# Shear softening in a piezoelectric paraphase: $c_{66}$ of a KD$_2$PO$_4$-type crystal

In a crystal that is piezoelectric above its ferroelectric transition, polarisation and strain can couple by a product of first powers. This chain of problems derives what that product does to the Curie point and to the shear stiffness, and ends with numbers for $c_{66}$.

**Premises and conventions.** The crystal is uniform and held at constant temperature $T$. $P$ is the polarisation along $z$, $E$ the macroscopic field along $z$, $u=u_6=2\varepsilon_{xy}$ the engineering shear strain and $\sigma=\sigma_6=\sigma_{xy}$ the shear stress. The energy density $G(P,u)$, counted from the unpolarised and unstrained state, obeys $dG=E\,dP+\sigma\,du$ at constant $T$. To second order,

$$G=\tfrac12 aP^2+\tfrac12 cu^2-huP,\qquad a=\frac{T-T_0}{\varepsilon_0 C}.$$

The constants $C>0$, $c>0$, $h\neq0$ and $T_0$ do not depend on temperature. The susceptibility is $\chi=\varepsilon_0^{-1}\,\partial P/\partial E$ at small field. A superscript or subscript names the quantity held fixed.

The model crystal of KD$_2$PO$_4$ type is assumed to have a paraphase of point group $\bar42m$, with $z$ along the $\bar4$ axis and $x$, $y$ along the twofold axes.

## Problem 1: Is the product $uP$ allowed?

Show that $\bar42m$ permits the term $-huP$, that no other strain component couples linearly to $P$, and that an inversion centre would forbid the term.

**Solution.** An energy term is allowed if every operation of the point group leaves it unchanged. It suffices to check two operations that generate the group:

- $\bar4$: $(x,y,z)\to(y,-x,-z)$
- $2_x$: $(x,y,z)\to(x,-y,-z)$

Both reverse $z$, so both turn $P$ into $-P$. A strain that couples linearly to $P$ must therefore change sign under both.

The strain components transform like products of coordinates. Under $\bar4$, $xy\to-yx$, so $u_6\to-u_6$. Under $2_x$, $xy\to-xy$, so again $u_6\to-u_6$. The product $u_6P$ is unchanged by both operations and is allowed.

The other components fail:

- $u_3$ and $u_1+u_2$ are unchanged by both operations.
- $u_1-u_2$ changes sign under $\bar4$ but not under $2_x$.
- $u_4$ and $u_5$ change sign under $\bar4$ applied twice, which is a half turn about $z$. That half turn leaves $P$ unchanged, so their products with $P$ are forbidden.

Inversion reverses $P$ and leaves every strain component unchanged. It would reverse $u_6P$, and so would force $h=0$.

## Problem 2: Two Curie points

Find the susceptibility of a clamped crystal ($u=0$) and of a free crystal ($\sigma=0$). Compare their Curie constants and the temperatures at which they diverge.

**Solution.** The derivatives of $G$ are the equations of state:

$$E=aP-hu,\qquad \sigma=cu-hP.$$

*Clamped.* With $u=0$ the first equation gives $E=aP$, so

$$\chi_u=\frac{1}{\varepsilon_0a}=\frac{C}{T-T_0}.$$

*Free.* With $\sigma=0$ the second equation gives $u=hP/c$. Inserting this strain into the first gives

$$E=\left(a-\frac{h^2}{c}\right)P.$$

The lattice shears along with the polarisation and lowers its restoring coefficient by $h^2/c$. Multiplying the bracket by $\varepsilon_0C$ turns this reduction into a temperature:

$$\chi_\sigma=\frac{C}{T-T_f},\qquad T_f-T_0=\theta,\qquad \theta=\frac{\varepsilon_0Ch^2}{c}.$$

Both susceptibilities have the Curie constant $C$. Plotted against $T$, $1/\chi_u$ and $1/\chi_\sigma$ are parallel straight lines with slope $1/C$, and their intercepts on the temperature axis lie $\theta$ apart. Since $h$ enters squared, $T_f$ lies above $T_0$ for either sign of $h$.

## Problem 3: One shear, three stiffnesses

For $T>T_f$, find the shear stiffness $\partial\sigma/\partial u$

(a) at constant $P$,

(b) at constant $E$, as between short-circuited electrodes,

(c) at constant $D=\varepsilon_0E+P$, as in a wide plate normal to $z$ whose faces carry fixed free charge.

**Solution.** (a) At constant $P$ the second equation of state gives $c^P=c$. By the premises it does not vary with temperature.

(b) At constant $E$ a strain change $\delta u$ makes the polarisation follow: $a\,\delta P=h\,\delta u$. The stress changes by

$$\delta\sigma=c\,\delta u-h\,\delta P=\left(c-\frac{h^2}{a}\right)\delta u.$$

With $h^2/a=c\,\theta/(T-T_0)$ this becomes

$$c^E=c\,\frac{T-T_f}{T-T_0}.$$

The stiffness falls to zero at the *free* Curie point $T_f$. The denominator holds the *clamped* Curie point, because the polarisation responds here at a prescribed strain.

Comparison with Problem 2 gives

$$\frac{c^E}{c^P}=\frac{\chi_u}{\chi_\sigma}.$$

The elastic softening and the gap between the two susceptibilities thus carry the same information.

(c) At constant $D$ a change $\delta P$ creates the field $\delta E=-\delta P/\varepsilon_0$. The first equation of state becomes $(a+1/\varepsilon_0)\,\delta P=h\,\delta u$. The restoring coefficient has gained $1/\varepsilon_0$, which is equivalent to raising $T-T_0$ by $C$:

$$c^D=c\left(1-\frac{\theta}{T-T_0+C}\right).$$

This stiffness stays above zero at $T_f$, where the bracket equals $C/(\theta+C)$. The electrical boundary condition therefore decides whether the soft shear appears.

## Problem 4: The continuous transition

Add $\tfrac14bP^4$ with $b>0$ to $G$. Show that a free, short-circuited crystal polarises at $T_f$, and find $c^E$ just below that temperature.

**Solution.** At $E=0$ and $\sigma=0$, equilibrium minimises $G$ itself. Minimising first over strain gives $u=hP/c$ and leaves

$$G_{\min}(P)=\tfrac12a_fP^2+\tfrac14bP^4,\qquad a_f=a-\frac{h^2}{c}=\frac{T-T_f}{\varepsilon_0C}.$$

For $a_f\ge0$ the minimum lies at $P=0$. For $a_f<0$ it lies at

$$P_s^2=-\frac{a_f}{b}=\frac{T_f-T}{\varepsilon_0Cb}.$$

$P_s$ grows from zero, so the transition is continuous and sits at $T_f$. A spontaneous shear $u_s=hP_s/c$ comes with it. At $T_f$ the coefficient $a$ still equals $h^2/c>0$: neither the polarisation alone nor the strain alone is unstable, but their combination is. If the shear is blocked at $u=0$, the coefficient $a$ replaces $a_f$ and the transition moves down to $T_0$.

Below $T_f$ write $t=T_f-T$. The restoring coefficient of $P$ at fixed strain is now

$$a+3bP_s^2=\frac{\theta-t+3t}{\varepsilon_0C}=\frac{\theta+2t}{\varepsilon_0C}.$$

It takes the place of $a$ in Problem 3(b), and the stiffness of the single-domain crystal is

$$c^E=c\,\frac{2t}{2t+\theta}\qquad(T<T_f).$$

The stiffness recovers on cooling. Close to $T_f$ it rises as $2ct/\theta$ below the transition and as $c(T-T_f)/\theta$ above it, so the slope below is twice as steep.

## Problem 5: What a discontinuous transition leaves over

Replace the quartic term by $-\tfrac14\beta P^4+\tfrac16\gamma P^6$ with $\beta,\gamma>0$. At what temperature does the free, short-circuited crystal transform in equilibrium on cooling, and how stiff is the paraphase there?

**Solution.** With $u=hP/c$ and $X=P^2$,

$$G_{\min}=X\left(\tfrac12a_f-\tfrac14\beta X+\tfrac16\gamma X^2\right).$$

The polarised state first matches the energy of the unpolarised one when the bracket touches zero, that is, when its discriminant vanishes: $\beta^2/16=a_f\gamma/3$. Hence

$$a_f=\frac{3\beta^2}{16\gamma},\qquad P^2=\frac{3\beta}{4\gamma}.$$

The polarisation jumps at $T_{tr}=T_f+\Delta$ with

$$\Delta=\varepsilon_0C\,\frac{3\beta^2}{16\gamma}.$$

The added terms have no second derivative at $P=0$, so the paraphase formula for $c^E$ is unchanged. At the transition it gives

$$c^E(T_{tr})=c\,\frac{\Delta}{\Delta+\theta}.$$

The softening is cut short at a finite stiffness. The zero of $c^E$ at the transition thus belongs to the continuous case. In the discontinuous case $T_f$ is found by extending the paraphase curve to zero.

## Problem 6: $c_{66}$ of the KD$_2$PO$_4$-type crystal

The model crystal has the assumed parameters $T_0=$ 220 K, $C=$ 4000 K, $c_{66}^P=$ 6 GPa and $h=$ 8 × 10⁸ V/m.

(a) Find the free Curie point.

(b) Tabulate both susceptibilities and $c_{66}^E$ at 300, 250, 230 and 225 K.

(c) At what temperature has the short-circuited shear stiffness dropped to half of $c_{66}^P$?

(d) How far below $c_{66}^P$ is the stiffness at 225 K if $D$ is held constant instead of $E$?

(e) Suppose the transition is discontinuous, with an assumed offset $\Delta=$ 1 K. What stiffness is left at the transition?

**Solution.** (a) The shift is $\theta=\varepsilon_0Ch^2/c_{66}^P=$ 3.78 K, so $T_f=$ 223.78 K. In the continuous case this is also the transition temperature of the free, short-circuited crystal.

(b) The formulas of Problems 2 and 3 give:

| $T$ (K) | $\chi_u$ | $\chi_\sigma$ | $c_{66}^E$ (GPa) |
|---|---|---|---|
| 300 | 50.0 | 52.5 | 5.72 |
| 250 | 133 | 153 | 5.24 |
| 230 | 400 | 643 | 3.73 |
| 225 | 800 | 3270 | 1.47 |

In every row, $c_{66}^E\chi_\sigma/\chi_u$ returns the constant $c_{66}^P$.

(c) Setting $(T-T_f)/(T-T_0)=\tfrac12$ gives $T=T_f+\theta=$ 227.56 K. The half-stiffness point lies as far above the free Curie point as the clamped one lies below it. Its position therefore yields $\theta$ once $T_f$ is known, and the coupling follows as $|h|=\sqrt{c_{66}^P\theta/(\varepsilon_0C)}$.

(d) Problem 3(c) gives a relative reduction $\theta/(T-T_0+C)$, which is 0.094 % at 225 K. At constant $E$ the reduction at the same temperature is $\theta/(T-T_0)$, or 75.6 %. A shear element made from this model crystal thus changes its stiffness when its electrodes are switched from short circuit to fixed charge.

At constant $E$ the shear stiffness of the paraphase falls to zero at $T_f$, whereas at constant $D$ it stays close to $c_{66}^P$ all the way down. The figure shows both stiffnesses against $T-T_f$, with $C=$ 4000 K, $c_{66}^P=$ 6 GPa and $h=$ 8 × 10⁸ V/m held fixed. The vertical line lies $\theta$ above $T_f$, where $c_{66}^E$ has dropped to half of $c_{66}^P$.

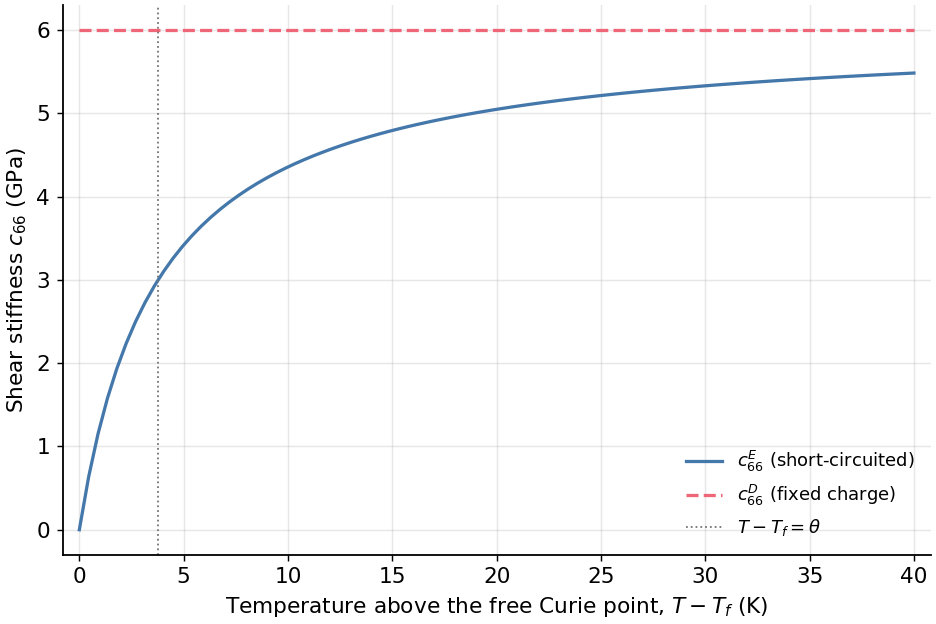

(e) The jump comes at $T_f+\Delta=$ 224.78 K, below all four temperatures of the table, so the table holds in this case too. The paraphase stiffness left at the jump is $c_{66}^P\Delta/(\Delta+\theta)=$ 1.26 GPa.